\section*{Premises and conventions}

I want the amplitude for absorbing two photons in the length form and in the velocity form, and the relation between the two, both state by state and after summation. I take one spinless, nonrelativistic electron of mass $m$ and charge $q=-e$, bound to a fixed centre:
\begin{equation}
H_0=\frac{\mathbf p^2}{2m}+V(\mathbf r),\qquad H_0|n\rangle=E_n|n\rangle .
\end{equation}
I write $\omega_{ab}=(E_a-E_b)/\hbar$ and $O_{ab}=\langle a|O|b\rangle$. The derivation rests on five premises.

\begin{enumerate}
\item The potential is local, so it commutes with $\mathbf r$. The operator $H_0$ is self-adjoint and bounded below, and $\sum_n$ runs over its complete set of eigenstates, the continuum included.
\item The light is a classical field in the dipole approximation: the vector potential $\mathbf A(t)$ is uniform over the atom, and $\mathbf E=-\dot{\mathbf A}$ in SI units.
\item The initial state $|i\rangle$ and the final state $|f\rangle$ are bound, with $E_f>E_i$, so $\langle f|i\rangle=0$. Any component of $\mathbf r$ applied to either state gives a vector of finite norm and finite mean energy.
\item The light consists of two waves of positive frequencies $\omega_1$ and $\omega_2$. The energies $E_i+\hbar\omega_j$ lie below the continuum and coincide with no level to which $|i\rangle$ is dipole-coupled.
\item I work to second order in the field, with undamped levels.
\end{enumerate}

To switch the field on from $t=-\infty$ I use complex frequencies $z_j=\omega_j+i\eta$ and let $\eta\to0^+$ at the end:
\begin{equation}
\mathbf E(t)=\sum_{j=1}^{2}\mathcal E_j\,\mathbf e_j\,e^{-iz_jt}+\text{c.c.},\qquad
\mathbf A(t)=\sum_{j=1}^{2}\frac{\mathcal E_j}{iz_j}\,\mathbf e_j\,e^{-iz_jt}+\text{c.c.}
\label{eq:field}
\end{equation}
These expressions satisfy $\mathbf E=-\dot{\mathbf A}$ for every $\eta$. The unit polarisation vectors $\mathbf e_j$ may be complex. I abbreviate
\begin{equation}
X_j=\mathbf e_j\cdot\mathbf r,\qquad P_j=\mathbf e_j\cdot\mathbf p,\qquad
\Delta=\omega_{fi}-\omega_1-\omega_2 ,
\end{equation}
and call $\Delta=0$ the energy shell.

\section*{The two Hamiltonians}

Minimal coupling gives the velocity form,
\begin{equation}
H_V=\frac{(\mathbf p-q\mathbf A)^2}{2m}+V
=H_0-\frac qm\,\mathbf A\cdot\mathbf p+\frac{q^2\mathbf A^2}{2m}.
\end{equation}
I transform the state by
\begin{equation}
|\psi_L\rangle=U|\psi_V\rangle,\qquad U=\exp\!\left(-\frac{iq}{\hbar}\,\mathbf A\cdot\mathbf r\right).
\label{eq:U}
\end{equation}
The new state obeys the Schr\"odinger equation with $H_L=UH_VU^\dagger+i\hbar\dot UU^\dagger$. Differentiating the exponential gives $U\mathbf pU^\dagger=\mathbf p+q\mathbf A$, which removes $\mathbf A$ from the kinetic energy. By premise 1, $UVU^\dagger=V$. The time derivative contributes $i\hbar\dot UU^\dagger=q\dot{\mathbf A}\cdot\mathbf r=-q\mathbf E\cdot\mathbf r$. The result is the length form,
\begin{equation}
H_L=H_0-q\,\mathbf E\cdot\mathbf r .
\end{equation}
Since $\mathbf A\to0$ as $t\to-\infty$, $U$ tends to the identity there, and both forms start from the same state $|i\rangle$.

In each form the part of the interaction that is linear in the field can be written $\sum_jW_je^{-iz_jt}+\text{h.c.}$, where
\begin{equation}
W_j^L=-q\,\mathcal E_jX_j,\qquad W_j^V=\frac{iq\,\mathcal E_j}{mz_j}\,P_j .
\label{eq:W}
\end{equation}
The remaining term $q^2\mathbf A^2/2m$ is already of second order, so at this order it acts on the unperturbed state. By premise 2 it is a multiple of the identity, and its matrix element between $|f\rangle$ and $|i\rangle$ vanishes.

\section*{The second-order amplitude}

I expand $|\psi\rangle=\sum_nc_n(t)e^{-iE_nt/\hbar}|n\rangle$, with $c_n\to\delta_{ni}$ as $t\to-\infty$. I follow the term of $c_f$ proportional to $\mathcal E_1\mathcal E_2$, which describes the absorption of one photon from each wave. The Hermitian conjugate parts of the interaction carry $\mathcal E_j^*$ and do not enter this term.

At first order, wave $j$ drives $i\hbar\dot c_n=(W_j)_{ni}\,e^{i(\omega_{ni}-z_j)t}$. The integral from $-\infty$ converges because of the factor $e^{\eta t}$, and gives
\begin{equation}
c_n^{(j)}(t)=-\frac{(W_j)_{ni}}{\hbar(\omega_{ni}-z_j)}\,e^{i(\omega_{ni}-z_j)t}.
\label{eq:first}
\end{equation}
At second order, wave 2 acts on $c_n^{(1)}$ and wave 1 acts on $c_n^{(2)}$. Both time orderings carry the same exponential, since $\omega_{fn}+\omega_{ni}=\omega_{fi}$:
\begin{equation}
i\hbar\dot c_f=-\frac1\hbar\sum_n\left[\frac{(W_2)_{fn}(W_1)_{ni}}{\omega_{ni}-z_1}
+\frac{(W_1)_{fn}(W_2)_{ni}}{\omega_{ni}-z_2}\right]e^{i(\Delta-2i\eta)t}.
\end{equation}
I define the two-photon amplitude $M$ by writing the sum over $n$ as $q^2\mathcal E_1\mathcal E_2M$. A second integration then gives
\begin{equation}
c_f(t)=\frac{q^2\mathcal E_1\mathcal E_2}{\hbar^2}\,M\,\frac{e^{i(\Delta-2i\eta)t}}{\Delta-2i\eta}.
\label{eq:cf}
\end{equation}
The time derivative of $|c_f|^2$ contains the factor $4\eta\,e^{4\eta t}/(\Delta^2+4\eta^2)$. As $\eta\to0^+$ the exponential tends to 1, and the Lorentzian, whose area is $2\pi$, tends to $2\pi\delta(\Delta)$. For $\omega_1\neq\omega_2$ the rate of absorbing one photon from each wave is therefore
\begin{equation}
w_{fi}=\frac{2\pi q^4|\mathcal E_1\mathcal E_2|^2}{\hbar^4}\,|M|^2\,\delta(\Delta),
\label{eq:rate}
\end{equation}
and it depends on $M$ through its value on the energy shell. For $\omega_1=\omega_2$ the two waves form a single wave with $\mathcal E\mathbf e=\mathcal E_1\mathbf e_1+\mathcal E_2\mathbf e_2$. This wave acts in both steps, so the sum over $n$ has one time ordering instead of two. Equations \eqref{eq:cf} and \eqref{eq:rate} then hold with $\mathcal E^2/2$ in place of $\mathcal E_1\mathcal E_2$ and with $M$ evaluated for both polarisations equal to $\mathbf e$.

By premise 4 no denominator in $M$ vanishes, so I can set $z_j=\omega_j$ there. Inserting \eqref{eq:W} gives the two forms:
\begin{equation}
M_L=\sum_n\left[\frac{(X_2)_{fn}(X_1)_{ni}}{\omega_{ni}-\omega_1}
+\frac{(X_1)_{fn}(X_2)_{ni}}{\omega_{ni}-\omega_2}\right],
\label{eq:ML}
\end{equation}
\begin{equation}
M_V=-\frac{1}{m^2\omega_1\omega_2}\sum_n\left[\frac{(P_2)_{fn}(P_1)_{ni}}{\omega_{ni}-\omega_1}
+\frac{(P_1)_{fn}(P_2)_{ni}}{\omega_{ni}-\omega_2}\right].
\label{eq:MV}
\end{equation}
Both have the dimension of length squared times time. I denote the contribution of the state $n$ to them by $T_n^L$ and $T_n^V$, prefactors included.

\section*{The contribution of one intermediate state}

Because $V$ commutes with $\mathbf r$, the commutator of $H_0$ with $X_j$ comes from the kinetic energy:
\begin{equation}
[H_0,X_j]=-\frac{i\hbar}{m}P_j,\qquad\text{hence}\qquad
(P_j)_{ab}=im\,\omega_{ab}\,(X_j)_{ab}.
\label{eq:comm}
\end{equation}
I introduce the products of dipole matrix elements for the two orderings,
\begin{equation}
a_n=(X_2)_{fn}(X_1)_{ni},\qquad b_n=(X_1)_{fn}(X_2)_{ni}.
\end{equation}
By \eqref{eq:comm} the two numerators in \eqref{eq:MV} are $-m^2\omega_{fn}\omega_{ni}\,a_n$ and $-m^2\omega_{fn}\omega_{ni}\,b_n$. The factor $-m^2$ cancels against the prefactor, and what is left is common to both orderings:
\begin{equation}
T_n^V=\rho_n\,T_n^L,\qquad
\rho_n=\frac{\omega_{fn}\,\omega_{ni}}{\omega_1\omega_2}.
\label{eq:ratio}
\end{equation}
I have not used $\Delta=0$, so this relation holds on and off the energy shell.

\section*{Two sum rules}

To compare the complete sums I need the zeroth and first moments of $a_n$ and $b_n$ in $\omega_{ni}$. Both converge absolutely, by premise 3 and the Cauchy--Schwarz inequality, so I may split and regroup the sums below.

Completeness and $[X_1,X_2]=0$ give the zeroth moments:
\begin{equation}
\sum_na_n=\sum_nb_n=(X_1X_2)_{fi}\equiv Q .
\label{eq:sum0}
\end{equation}
For the first moment I use \eqref{eq:comm} and the canonical commutator, which give
\begin{equation}
\bigl[X_2,[H_0,X_1]\bigr]=\frac{\hbar^2}{m}\,\mathbf e_1\cdot\mathbf e_2 .
\end{equation}
The right side is a multiple of the identity and has no matrix element between $|f\rangle$ and $|i\rangle$. Inserting the complete set on the left side and dividing by $\hbar$, I find $\sum_n(\omega_{ni}a_n-\omega_{fn}b_n)=0$. With $\omega_{fn}=\omega_{fi}-\omega_{ni}$ and \eqref{eq:sum0} this becomes
\begin{equation}
\sum_n\omega_{ni}\,(a_n+b_n)=\omega_{fi}\,Q .
\label{eq:sum1}
\end{equation}

\section*{The complete sums}

I split the length amplitude by time ordering:
\begin{equation}
M_L=S_1+S_2,\qquad S_1=\sum_n\frac{a_n}{\omega_{ni}-\omega_1},\qquad
S_2=\sum_n\frac{b_n}{\omega_{ni}-\omega_2}.
\end{equation}
By \eqref{eq:ratio}, $\omega_1\omega_2M_V$ consists of the same two sums with the extra factor $\omega_{fn}\omega_{ni}=\omega_{ni}(\omega_{fi}-\omega_{ni})$. This factor is a quadratic polynomial in $\omega_{ni}$, and I divide it by the denominator:
\begin{equation}
\frac{\omega_{ni}(\omega_{fi}-\omega_{ni})}{\omega_{ni}-\omega_j}
=\frac{\omega_j(\omega_{fi}-\omega_j)}{\omega_{ni}-\omega_j}+(\omega_{fi}-\omega_j-\omega_{ni}).
\end{equation}
I multiply this identity by $a_n$ for $j=1$ and by $b_n$ for $j=2$, add, and sum over $n$:
\begin{equation}
\omega_1\omega_2M_V=\omega_1(\omega_{fi}-\omega_1)S_1+\omega_2(\omega_{fi}-\omega_2)S_2+R .
\label{eq:split}
\end{equation}
The remainder $R$ has no denominators, and the sum rules \eqref{eq:sum0} and \eqref{eq:sum1} evaluate it:
\begin{equation}
\begin{aligned}
R&=\sum_n\bigl[(\omega_{fi}-\omega_1-\omega_{ni})\,a_n+(\omega_{fi}-\omega_2-\omega_{ni})\,b_n\bigr]\\
&=(2\omega_{fi}-\omega_1-\omega_2)\,Q-\omega_{fi}\,Q=\Delta\,Q .
\end{aligned}
\end{equation}
In the first two terms of \eqref{eq:split} I substitute $\omega_{fi}-\omega_1=\omega_2+\Delta$ and $\omega_{fi}-\omega_2=\omega_1+\Delta$. The parts without $\Delta$ add up to $\omega_1\omega_2M_L$, so
\begin{equation}
M_V-M_L=\frac{\Delta}{\omega_1\omega_2}\,\bigl(Q+\omega_1S_1+\omega_2S_2\bigr).
\label{eq:diff}
\end{equation}
The bracket is finite by premises 3 and 4. Under the five premises I therefore have, for any two polarisations,
\begin{equation}
\boxed{\,M_V=M_L\quad\text{for}\quad\omega_1+\omega_2=\omega_{fi}\,}
\label{eq:main}
\end{equation}
and the rate \eqref{eq:rate} is the same in both forms.

\section*{The difference off the shell}

I can obtain \eqref{eq:diff} a second way, directly from $|\psi_V\rangle=U^\dagger|\psi_L\rangle$. By \eqref{eq:field} and \eqref{eq:U}, for $\eta\to0^+$, the part of the exponent of $U^\dagger$ that is proportional to $\mathcal E_j$ is $q\mathcal E_jX_je^{-i\omega_jt}/\hbar\omega_j$. At order $\mathcal E_1\mathcal E_2$, the difference $c_f^V-c_f^L$ then has three sources.

The linear term of $U^\dagger$ for wave 2, acting on the length-form amplitudes \eqref{eq:first} of wave 1, yields $S_1/\omega_2$. The same term with the waves exchanged yields $S_2/\omega_1$. The quadratic term of $U^\dagger$, acting on $|i\rangle$, yields $Q/\omega_1\omega_2$. With their common factor restored,
\begin{equation}
c_f^V-c_f^L=\frac{q^2\mathcal E_1\mathcal E_2}{\hbar^2}
\left(\frac{S_1}{\omega_2}+\frac{S_2}{\omega_1}+\frac{Q}{\omega_1\omega_2}\right)e^{i\Delta t}.
\end{equation}
For $\Delta\neq0$, \eqref{eq:cf} identifies the bracket with $(M_V-M_L)/\Delta$, which is \eqref{eq:diff} again. Off the shell, then, the two amplitudes differ because $c_f^V$ and $c_f^L$ are projections of two different vectors, related by $U$, on the same $|f\rangle$. Their difference has no pole at $\Delta=0$.

\section*{Consequences for partial sums}

On the shell I can replace $\omega_{fi}$ by $\omega_1+\omega_2$ in \eqref{eq:ratio} and write
\begin{equation}
\rho_n=1-\frac{(\omega_{ni}-\omega_1)(\omega_{ni}-\omega_2)}{\omega_1\omega_2}.
\label{eq:parabola}
\end{equation}
As a function of the intermediate energy this is a downward parabola. It tends to 1 as the level approaches resonance with either photon. It vanishes for a level degenerate with $|i\rangle$ or $|f\rangle$, and it is negative for a level outside the interval from $E_i$ to $E_f$. Such an outside level contributes to the two forms with opposite signs. For high levels $\rho_n$ behaves as $-\omega_{ni}^2/\omega_1\omega_2$, so the velocity form weights them more heavily than the length form does.

If I keep a subset $\mathcal S$ of the intermediate states, \eqref{eq:parabola} gives the mismatch between the truncated amplitudes:
\begin{equation}
\sum_{n\in\mathcal S}\bigl(T_n^V-T_n^L\bigr)
=-\frac{1}{\omega_1\omega_2}\sum_{n\in\mathcal S}\bigl[(\omega_{ni}-\omega_2)\,a_n+(\omega_{ni}-\omega_1)\,b_n\bigr].
\end{equation}
For the complete set the right side vanishes by \eqref{eq:sum0} and \eqref{eq:sum1}. A subset need not obey these sum rules, so the share of the amplitude assigned to a given state depends on the form.

\section*{A local potential with computable complete sums}

From here on I use atomic units, with lengths in $a_0$, energies in $E_h$ and $M$ in $a_0^2\hbar/E_h$. I assume the model potential
\begin{equation}
V(r)=-\frac1r+\frac{B}{r^2},\qquad B\ge0 .
\label{eq:model}
\end{equation}
The same $B$ acts in every partial wave, so the potential is local. For a state $u(r)Y_{lm}/r$ the radial Hamiltonian is
\begin{equation}
H_l=-\frac12\frac{d^2}{dr^2}+\frac{\lambda_l(\lambda_l+1)}{2r^2}-\frac1r,\qquad
\lambda_l=\sqrt{\bigl(l+\tfrac12\bigr)^2+2B}-\tfrac12 ,
\end{equation}
and I take the solutions that behave as $r^{\lambda_l+1}$ at the origin. With $\lambda=\lambda_l$ and any $\kappa>0$, I define the Laguerre functions
\begin{equation}
s_k(r;\kappa)=(2\kappa r)^{\lambda+1}e^{-\kappa r}L_k^{2\lambda+1}(2\kappa r),\qquad k=0,1,2,\dots
\end{equation}
They are complete with the weight $1/r$. The differential equation and the orthogonality of the Laguerre polynomials give
\begin{equation}
\Bigl(H_l+\frac{\kappa^2}{2}\Bigr)s_k=\frac{\kappa(k+\lambda+1)-1}{r}\,s_k,\qquad
\int_0^\infty\frac{s_ks_{k'}}{r}\,dr=N_k\,\delta_{kk'},
\label{eq:sturm}
\end{equation}
where $N_k=\Gamma(k+2\lambda+2)/k!$. The right side of the first equation vanishes for $\kappa=1/\nu$ with $\nu=k+\lambda+1$. The bound states thus have the energies $-1/2\nu^2$ and the normalised radial functions $u=s_k(r;1/\nu)/(\nu\sqrt{N_k})$, which I take positive near the origin. Their power-law start and exponential decay satisfy premise 3.

I now take $i$ and $f$ to be s states, both waves polarised along $z$, and $\omega_1=\omega_2=\omega=\omega_{fi}/2$. Acting on an s state with radial function $u$, the coordinate $z$ produces a p state with radial function $ru/\sqrt3$. The momentum $p_z$ produces one with radial function $-i\,d/\sqrt3$, where $d=u'-u/r$. The two orderings are equal, so \eqref{eq:ML} and \eqref{eq:MV} reduce to
\begin{equation}
M_L=\frac23\,\langle ru_f|G|ru_i\rangle,\qquad
M_V=-\frac{2}{3\omega^2}\,\langle d_f|G|d_i\rangle,\qquad
G=(H_1-E_i-\omega)^{-1},
\label{eq:radial}
\end{equation}
with brackets denoting integrals over $r$. Replacing $G$ by $|u_n\rangle\langle u_n|/(\omega_{ni}-\omega)$ gives the terms $T_n^L$ and $T_n^V$ of one bound p level.

For the complete sums I set $\lambda=\lambda_1$ and $\kappa=\sqrt{-2(E_i+\omega)}$. To solve $(H_1+\kappa^2/2)\chi=g$, I expand $\chi$ in the $s_k$ and project on each of them with \eqref{eq:sturm}. This gives a discrete series for the whole resolvent, continuum included:
\begin{equation}
\langle g'|G|g\rangle=\sum_{k=0}^\infty
\frac{\langle g'|s_k\rangle\langle s_k|g\rangle}{N_k\,[\kappa(k+\lambda+1)-1]} .
\label{eq:series}
\end{equation}
Each of $ru_i$, $ru_f$, $d_i$ and $d_f$ is a finite sum of terms $r^\mu e^{-\beta r}$. Integrating the Laguerre polynomial term by term, with $b=\mu+\lambda+2$, supplies every overlap as a terminating hypergeometric series:
\begin{equation}
\int_0^\infty r^\mu e^{-\beta r}s_k\,dr
=\frac{N_k\,(2\kappa)^{\lambda+1}\,\Gamma(b)}{\Gamma(2\lambda+2)\,(\beta+\kappa)^{b}}\;
{}_2F_1\!\left(-k,\,b;\,2\lambda+2;\,\frac{2\kappa}{\beta+\kappa}\right).
\end{equation}
I evaluate \eqref{eq:series} with the terms $k\le25$, separately for each form.

The case $B=0$ is hydrogen. For 1s--2s the photon frequency is $\omega=3/16$, and the radial dipole integrals are $2^7\sqrt6/3^5$ for 1s--2p and $-3\sqrt3$ for 2p--2s. They give $T_{2p}^L=-2^{12}\sqrt2/3^5$. This is 1.52 times the complete sum, so the 2p term outweighs the sum of all the other terms in the length form. Since 2p and 2s are degenerate in this Hamiltonian, $\rho_{2p}=0$: in the velocity form the 2p term vanishes, and the other states supply the whole amplitude.

\section*{Numerical illustration: a model of Cs 6s--8s at 822 nm}

I represent the valence electron of caesium by the assumed potential \eqref{eq:model}, in which the repulsive term stands for the closed shells. I label the model's s states with $k=0,1,2$ as 6s, 7s, 8s, and its p states with $k=0,1,2,3$ as 6p to 9p. The numbers that follow belong to this model and are not measured properties of the atom.

I take the wavelength of both waves as given, 822 nm, so that $\hbar\omega=1.508$ eV, or $\omega=0.05543$ in atomic units. I fix $B$ by putting 6s--8s on the energy shell. With $\nu_i=\lambda_0+1$ and $\nu_f=\nu_i+2$ the condition is
\begin{equation}
\frac{1}{2\nu_i^2}-\frac{1}{2(\nu_i+2)^2}=2\omega .
\end{equation}
The left side decreases monotonically with $\nu_i$, so the root is unique. It is $\nu_i=1.8608$, which gives $B=0.8009$, $\lambda_1=1.4626$ and $\kappa=0.4218$. The energy $E_i+\omega$ lies below the lowest p level, so premise 4 holds.

In the table I compute $T_n^L$ from the integrals with $ru$ and $T_n^V$ from those with $d$, while $\rho_n$ comes from the energies through \eqref{eq:ratio}. The complete sums come from \eqref{eq:radial} and \eqref{eq:series}, and the row for the remaining states follows by subtraction. Amplitudes are in units of $a_0^2\hbar/E_h$.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Intermediate state & $\omega_{ni}/\omega$ & $T_n^L$ & $T_n^V$ & $\rho_n$\\
\hline
6p & $1.118$ & $-369.86$ & $-364.73$ & $0.986$\\
7p & $1.853$ & $-148.51$ & $-40.50$ & $0.273$\\
8p & $2.152$ & $64.31$ & $-21.07$ & $-0.328$\\
9p & $2.303$ & $6.52$ & $-4.55$ & $-0.697$\\
Higher p levels and continuum & & $6.46$ & $-10.21$ & \\
\hline
Complete sum & & $-441.07$ & $-441.07$ & \\
\hline
\end{tabular}
\end{center}

For each of the four levels the quotient $T_n^V/T_n^L$ equals $\rho_n$. The 6p level lies close to $E_i+\omega$, so its two contributions nearly coincide. The 7p level lies between that energy and 8s, and its contribution is reduced in the velocity form. The 8p and 9p levels lie above 8s and change sign between the forms.

If I keep just 6p and 7p, the length form gives 1.18 times the complete amplitude and the velocity form gives 0.919 times it, so the two truncated rates differ by a factor of 1.64. The complete sums agree to better than one part in $10^6$, in accordance with \eqref{eq:main}, and the model's 6s--8s amplitude is
\begin{equation}
M_L=M_V=-441.1\;\frac{a_0^2\hbar}{E_h}.
\end{equation}

I compare the length and velocity amplitudes, both complete and truncated to 6p and 7p, as the common frequency $\omega_1=\omega_2$ moves through the energy shell with the potential fixed at $B=0.8009$. The complete sums differ on either side, as \eqref{eq:diff} requires, and cross at $\Delta=0$, where the truncated sums remain apart at $-518.4$ (length) and $-405.2$ (velocity) in units of $a_0^2\hbar/E_h$. All four grow in magnitude towards the 6p resonance, which lies beyond the plotted range at $(\omega_1+\omega_2)/\omega_{fi}=1.118$.

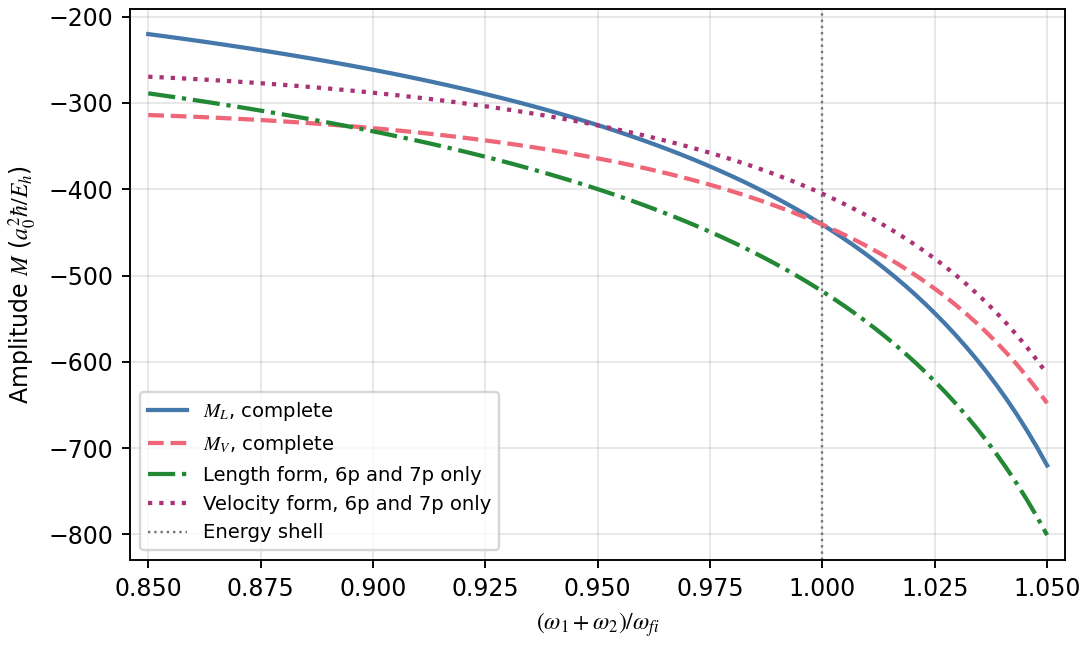

